# Apparent activation energy and pressure order of silicon growth from silane

Growth from silane needs bare surface sites, and the hydrogen that silane brings occupies them. The measured temperature slope of the growth rate therefore mixes two barriers: one for adsorption and one for hydrogen desorption. This guide derives the mixture and the order of the growth rate in silane flux. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

The surface has $N_s$ sites per unit area. A site is either bare or holds one hydrogen atom, and $\theta$ is the fraction of sites that hold hydrogen. The flux $F$ is the number of SiH₄ molecules striking unit area per unit time. The growth rate $R$ is the number of silicon atoms incorporated per unit area and time. The surface temperature is $T$, and $\beta = 1/(k_B T)$.

The derivation uses these premises:

1. **Two-site adsorption.** A silane molecule reacts if it meets two neighbouring bare sites and passes a barrier $E_a$. Occupation is random, so a neighbouring pair is bare with probability $(1-\theta)^2$.
2. **Complete decomposition.** Every adsorbed molecule delivers its silicon atom to the crystal and its four hydrogen atoms to surface sites. The later decomposition steps are fast enough that they do not limit the rate and their intermediates occupy no sites.
3. **First-order desorption.** Hydrogen leaves as H₂, and the number of hydrogen atoms lost per unit area and time is $N_s k_d\theta$, with $k_d=\nu e^{-\beta E_d}$. The constant $k_d$ is thus defined per hydrogen atom, not per molecule.
4. **No other hydrogen traffic.** No hydrogen is buried in the crystal, and none adsorbs from H₂ in the gas.
5. **Constant parameters.** $N_s$, $\nu$, $E_a$, $E_d$ and the sticking prefactor $s_0$ depend on neither temperature nor coverage. Growth reproduces the surface, so $N_s$ also stays constant in time.
6. **Steady state.** The coverage has settled at each temperature and flux. Derivatives below compare neighbouring steady states.

Two response coefficients are sought. The order in flux is

$$n=\left(\frac{\partial\ln R}{\partial\ln F}\right)_T ,$$

and the apparent activation energy at fixed incident flux is

$$E_{\rm app}=-\left(\frac{\partial\ln R}{\partial\beta}\right)_F .$$

## 2. Write the growth rate twice

**Predict:** the growth rate can be read from the silane that arrives or from the hydrogen that leaves. What are the two expressions?

From premises 1 and 2, one silicon atom is incorporated per adsorbed molecule, so

$$R = F s_0 e^{-\beta E_a}(1-\theta)^2 .$$

Each such event supplies four hydrogen atoms. In the steady state, supply equals loss:

$$4R = N_s k_d\theta, \qquad\text{so}\qquad R=\frac{N_s\nu}{4}\,e^{-\beta E_d}\,\theta .$$

The first expression contains $E_a$ and the second contains $E_d$. Neither barrier is yet the apparent one, because $\theta$ itself changes with temperature.

## 3. Find the coverage

Equate the two expressions for $R$ and collect everything except the coverage in one dimensionless number $r$:

$$\frac{\theta}{(1-\theta)^2}=r,\qquad r=\frac{4Fs_0}{N_s\nu}\,e^{-\beta(E_a-E_d)} .$$

The number $r$ compares the hydrogen supply to a bare surface with the hydrogen loss from a full one.

**Predict:** how many physical solutions does this equation have for a given $r>0$?

There is one. On $0\le\theta<1$ the left side starts at zero, rises without bound, and increases strictly, since its numerator grows while its denominator shrinks. It therefore passes each positive value $r$ once.

The solution can be written out. Multiplying by $(1-\theta)^2$ and ordering the powers gives

$$r\theta^2-(2r+1)\theta+r=0 .$$

The discriminant is $(2r+1)^2-4r^2=1+4r$. The product of the two roots is 1, so the physical root is the smaller one:

$$\theta=\frac{1+2r-\sqrt{1+4r}}{2r}.$$

## 4. How strongly does the coverage respond?

**Predict:** if $r$ rises by a small fraction, does $\theta$ rise by the same fraction, a larger one or a smaller one?

Take the logarithm of the coverage equation:

$$\ln r=\ln\theta-2\ln(1-\theta).$$

Differentiate with respect to $\theta$:

$$\frac{d\ln r}{d\theta}=\frac1\theta+\frac{2}{1-\theta}
=\frac{1+\theta}{\theta(1-\theta)} .$$

Since $d\ln\theta=d\theta/\theta$, this becomes

$$\frac{d\ln\theta}{d\ln r}=\frac{1-\theta}{1+\theta}.$$

For $0<\theta<1$ this ratio is positive and less than 1. The coverage therefore rises by the smaller fraction: added hydrogen removes bare pairs and so reduces the supply that produced it.

The same ratio follows directly from $r$. Inserting $r=\theta/(1-\theta)^2$ gives

$$1+4r=\frac{(1-\theta)^2+4\theta}{(1-\theta)^2}
=\left(\frac{1+\theta}{1-\theta}\right)^2,$$

and hence

$$\frac{1-\theta}{1+\theta}=\frac1{\sqrt{1+4r}} .$$

## 5. The order in silane flux

**Predict:** which of the two growth-rate expressions gives the order with less work?

Use the desorption expression. At fixed temperature its factor $k_d$ is constant, so $R$ is proportional to $\theta$. At fixed temperature $r$ is proportional to $F$. Hence

$$\boxed{\,n=\left(\frac{\partial\ln R}{\partial\ln F}\right)_T
=\frac{d\ln\theta}{d\ln r}=\frac{1-\theta}{1+\theta}\,}$$

The order tends to 1 as $\theta\to0$ and to 0 as $\theta\to1$. On a nearly bare surface the growth rate follows the supply. On a nearly full surface it is set by the rate at which hydrogen frees sites.

To turn this into a pressure order, let silane be an ideal gas with a Maxwell velocity distribution, partial pressure $p$, molecular mass $m$ and gas temperature $T_g$. Its flux is

$$F=\frac{p}{\sqrt{2\pi m k_B T_g}} .$$

At fixed $T_g$ the flux is proportional to $p$. The order in silane partial pressure at fixed temperatures is therefore also $n$.

## 6. The apparent activation energy

Now hold $F$ fixed and vary the surface temperature. The logarithm of the desorption expression is

$$\ln R=\ln\frac{N_s\nu}{4}-\beta E_d+\ln\theta .$$

**Predict:** the second term contributes $E_d$ to the apparent energy. What does $\ln\theta$ contribute, and with which sign?

By the chain rule,

$$-\left(\frac{\partial\ln\theta}{\partial\beta}\right)_F
=\frac{d\ln\theta}{d\ln r}\left[-\left(\frac{\partial\ln r}{\partial\beta}\right)_F\right]
=n\,(E_a-E_d).$$

If $E_d>E_a$, this contribution is negative: heating lowers the coverage, which partly offsets the faster desorption per atom. Adding the two contributions gives

$$E_{\rm app}=E_d+n(E_a-E_d)=nE_a+(1-n)E_d .$$

The remaining weight is

$$1-n=\frac{(1+\theta)-(1-\theta)}{1+\theta}=\frac{2\theta}{1+\theta},$$

and therefore

$$\boxed{\,E_{\rm app}=\frac{(1-\theta)E_a+2\theta E_d}{1+\theta}\,}$$

The two weights are positive for $0<\theta<1$ and add up to 1. The apparent energy is thus a weighted mean of the barriers, and the weight of the adsorption barrier equals the order in flux.

## 7. Check it from the adsorption side

**Predict:** the adsorption expression starts from $E_a$ instead of $E_d$. What must its coverage factor contribute if both routes are to agree?

It must contribute $(1-n)(E_d-E_a)$. To see that it does, use

$$d\ln(1-\theta)=-\frac{\theta}{1-\theta}\,d\ln\theta .$$

The factor $(1-\theta)^2$ then contributes

$$-2\left(\frac{\partial\ln(1-\theta)}{\partial\beta}\right)_F
=-\frac{2\theta}{1-\theta}\,n(E_a-E_d)
=\frac{2\theta}{1+\theta}(E_d-E_a).$$

Adding $E_a$ reproduces the boxed energy. This route also gives the origin of the desorption barrier in the result: if $E_d>E_a$, heating frees sites, and more free sites raise the sticking probability.

## 8. Where does the factor 2 come from?

**Predict:** suppose adsorption needed one bare site instead of two. Would the desorption barrier then have weight $\theta$?

Let adsorption need $q$ bare sites, again with random occupation, and keep the other premises. The coverage equation becomes $r=\theta/(1-\theta)^q$, and its logarithmic derivative is

$$\frac{d\ln r}{d\ln\theta}=1+\frac{q\theta}{1-\theta}
=\frac{1+(q-1)\theta}{1-\theta}.$$

The steps of sections 5 and 6 carry over with

$$n_q=\frac{1-\theta}{1+(q-1)\theta},\qquad
1-n_q=\frac{q\theta}{1+(q-1)\theta}.$$

For $q=1$ the weights are $1-\theta$ and $\theta$, so the answer is yes. For $q=2$ they are the weights in the box. The factor 2 thus counts the sites needed for adsorption, and the denominator $1+\theta$ keeps the sum of the weights at 1.

## 9. Is the Arrhenius plot straight?

**Predict:** plot $\ln R$ against $\beta$ at fixed flux. Is the curve straight, concave or convex?

Its slope is $-E_{\rm app}$, so the question is how $E_{\rm app}$ changes with $\beta$. From $E_{\rm app}=E_d+n(E_a-E_d)$,

$$\left(\frac{\partial E_{\rm app}}{\partial\beta}\right)_F
=(E_a-E_d)\,\frac{dn}{d\theta}\left(\frac{\partial\theta}{\partial\beta}\right)_F .$$

The two factors on the right are

$$\frac{dn}{d\theta}=-\frac{2}{(1+\theta)^2},\qquad
\left(\frac{\partial\theta}{\partial\beta}\right)_F
=-\theta\,\frac{1-\theta}{1+\theta}\,(E_a-E_d).$$

Their product gives

$$\left(\frac{\partial E_{\rm app}}{\partial\beta}\right)_F
=\frac{2\theta(1-\theta)}{(1+\theta)^3}\,(E_a-E_d)^2 .$$

This is positive whenever the barriers differ and $0<\theta<1$. The plot is then concave, and the apparent energy falls as the surface is heated. Since $d\beta/dT=-1/(k_BT^2)$, the rate of change with temperature is

$$\left(\frac{\partial E_{\rm app}}{\partial T}\right)_F
=-\frac{2\theta(1-\theta)}{(1+\theta)^3}\,\frac{(E_a-E_d)^2}{k_BT^2}.$$

A value of $E_{\rm app}$ therefore belongs to a stated temperature and coverage.

## 10. Fixed pressure instead of fixed flux

**Predict:** let the gas temperature equal the surface temperature, and hold $p$ fixed while both vary. Does the apparent energy rise or fall relative to its fixed-flux value?

With $T_g=T$, the flux is proportional to $p\,\beta^{1/2}$. Heating at fixed pressure lowers it, and

$$-\left(\frac{\partial\ln F}{\partial\beta}\right)_p=-\frac{1}{2\beta}=-\frac{k_BT}{2}.$$

The growth rate responds to a change in $\ln F$ with the factor $n$. The apparent energy at fixed pressure is therefore lower:

$$E_{{\rm app},p}=E_{\rm app}-\frac{n}{2}k_BT .$$

If $T_g$ is instead held fixed while the surface is heated, fixed pressure means fixed flux, and this correction is absent.

## 11. Numerical illustration: SiH₄ on a model Si(100) surface

Take a surface temperature of 800 °C, which is 1073.15 K, and a hydrogen coverage $\theta=$ 0.05. The model uses an assumed adsorption barrier $E_a=$ 0.2 eV and an assumed desorption barrier $E_d=$ 2.0 eV. The energies below are results of this model, not measured properties of silicon.

**Predict:** with so few sites occupied, which barrier contributes more to $E_{\rm app}$?

The order in silane flux is

$n=(1-\theta)/(1+\theta)=$ 0.905.

The desorption barrier has the weight $2\theta/(1+\theta)=$ 0.0952. The two contributions are

- adsorption: $nE_a=$ 0.181 eV;
- desorption: $(1-n)E_d=$ 0.190 eV.

The desorption contribution is the larger one, although its weight is the smaller. The sum is

$E_{\rm app}=$ 0.371 eV at fixed incident flux.

The coverage equation provides a direct check. The stated coverage fixes $r=$ 0.0554 at the central temperature. Solve the equation again at temperatures 1 K below and above it, with $r$ changed by its exponential factor, and form the growth rate from the desorption expression. The slope of $\ln R$ between the two temperatures gives an energy of 0.371 eV, which agrees with the formula to within one part in ten thousand. Changing the flux instead by the fraction 0.01 down and up gives an order of 0.905, with agreement to the same tolerance.

The apparent energy falls from near $E_d$ on the cold, hydrogen-covered surface to near $E_a$ on the hot, nearly bare one. The curve shows $E_{\rm app}$ against the surface temperature for $E_a=$ 0.2 eV and $E_d=$ 2.0 eV, with the incident flux held at the value that gives $\theta=$ 0.05 at 800 °C.

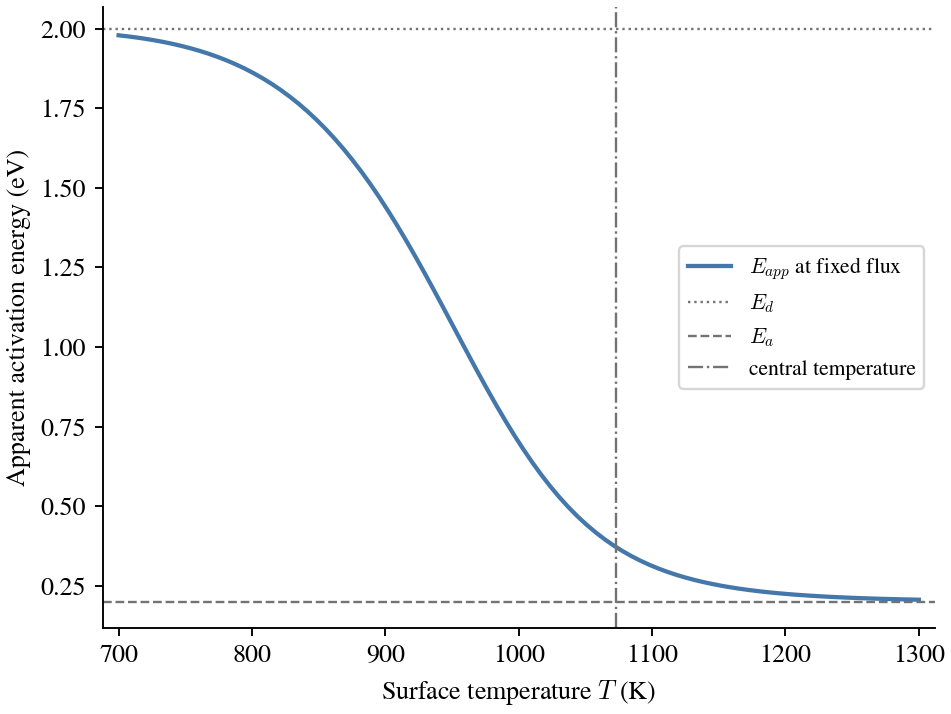

At fixed flux, the apparent energy changes at −2.68 meV/K around this temperature. If the gas shares the surface temperature and the pressure is held fixed, the apparent energy is 0.330 eV, while the order in silane partial pressure at fixed temperature remains 0.905.